A microwave spectrometer measures the distance between two energy levels as a frequency. A calorimeter counts no photons: it records how much heat the same levels take up as they are warmed. Here both quantities are calculated for the four spin levels of a single Cr³⁺ ion in ruby, leaving out lattice vibrations and interactions between ions. At zero field the levels form two pairs, each with two states of equal energy, 11.49 GHz apart.

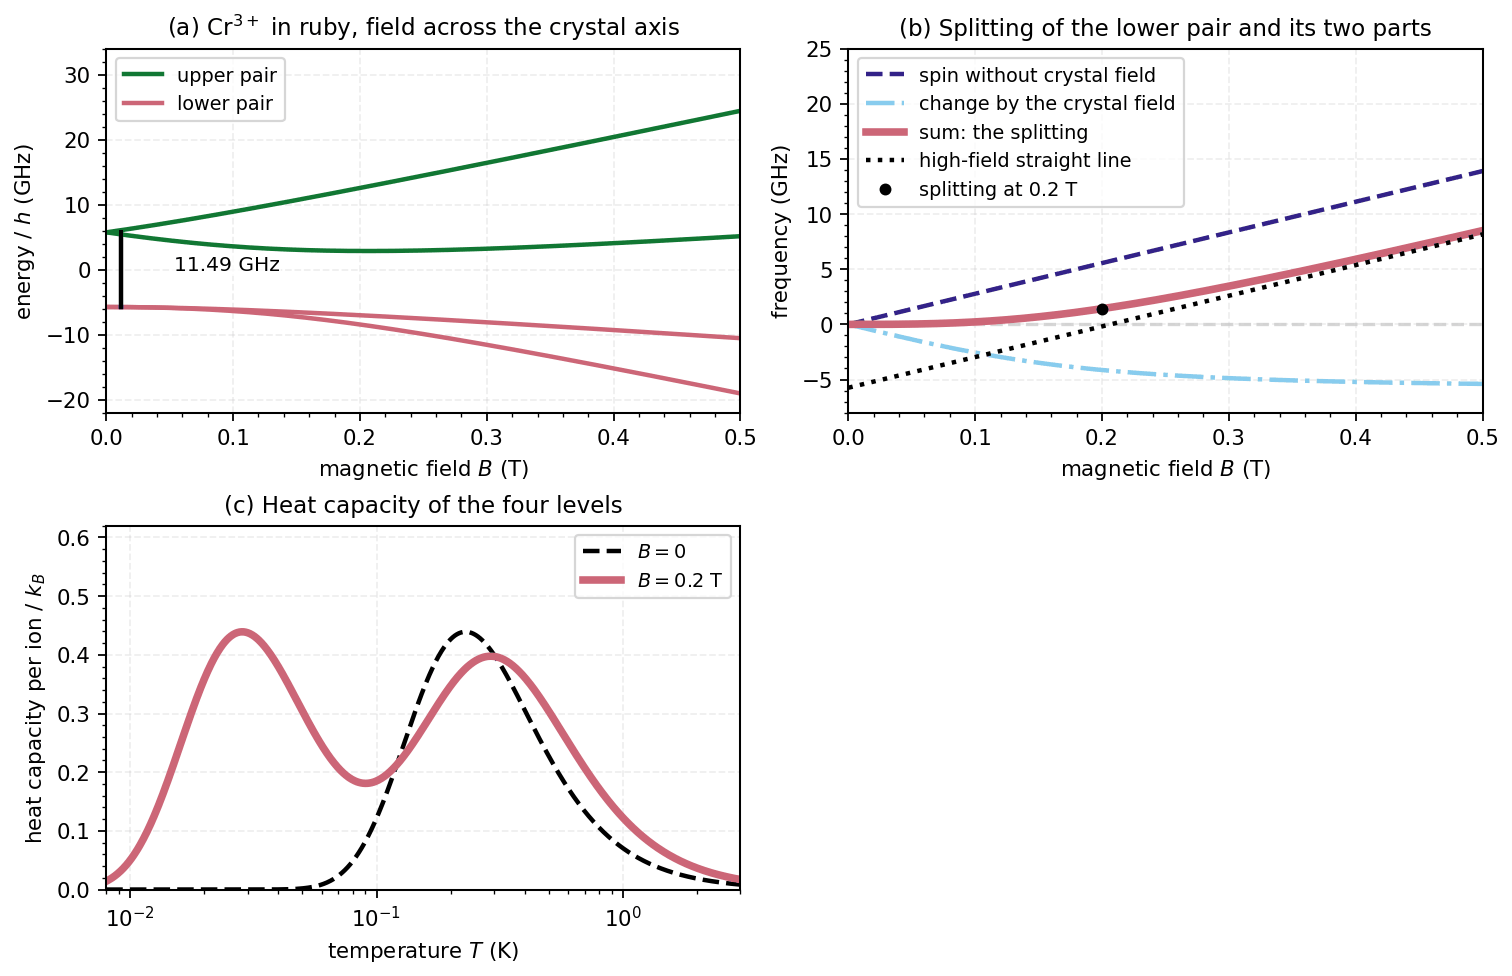

**Exercise**

1. Cover panel (b). Using only panel (c) and the frequency marked in panel (a), find the splitting of the lower pair at 0.2 T. Do not use values for $h$ or $k_B$. Justify your method, then uncover panel (b) and check.
2. The field is raised from 0.2 T to 0.3 T. At what temperature will the low-temperature maximum of the heat capacity now lie? Does it move in proportion to the field?

**Solution**

**1.** For two levels with equal numbers of states, separated by a frequency $\nu$, the heat capacity per ion is

$$\frac{C}{k_B}=\frac{x^2e^x}{(1+e^x)^2},\qquad x=\frac{h\nu}{k_BT}.$$

Only the ratio of the numbers of states matters, so two states above two give the same curve as one above one. The maximum always has the same height and occurs at the same $x$. Its temperature is therefore proportional to $\nu$.

The dashed maximum and the left salmon maximum in panel (c) do reach the same height. At 0.2 T the upper pair lies too far above to be populated at the left maximum, so only the two lower levels matter there.

The dashed maximum lies near 0.23 K and the left salmon one near 0.029 K. Hence

$$\nu\approx 11.49\ \text{GHz}\times\frac{0.029}{0.23}\approx1.4\ \text{GHz}.$$

The black dot in panel (b) confirms this within reading accuracy. The zero-field maximum has served as a thermometer scale for frequencies.

**2.** Now go the other way. At 0.3 T the thick salmon curve in panel (b) reads about 3.5 GHz, so

$$T\approx0.23\ \text{K}\times\frac{3.5}{11.49}\approx0.07\ \text{K}.$$

The upper pair is still too high to matter at this temperature. Proportionality to the field would have given only $1.5\times0.029\ \text{K}\approx0.044\ \text{K}$.

The reason shows in the flat start of the salmon curve. In ruby the lower pair has spin components $+\tfrac32$ and $-\tfrac32$ along the crystal axis. A field across that axis changes the component by one unit at a time, so three steps are needed to connect the two states. The splitting therefore begins as $B^3$, and only at high field does it approach the slope of the dotted line.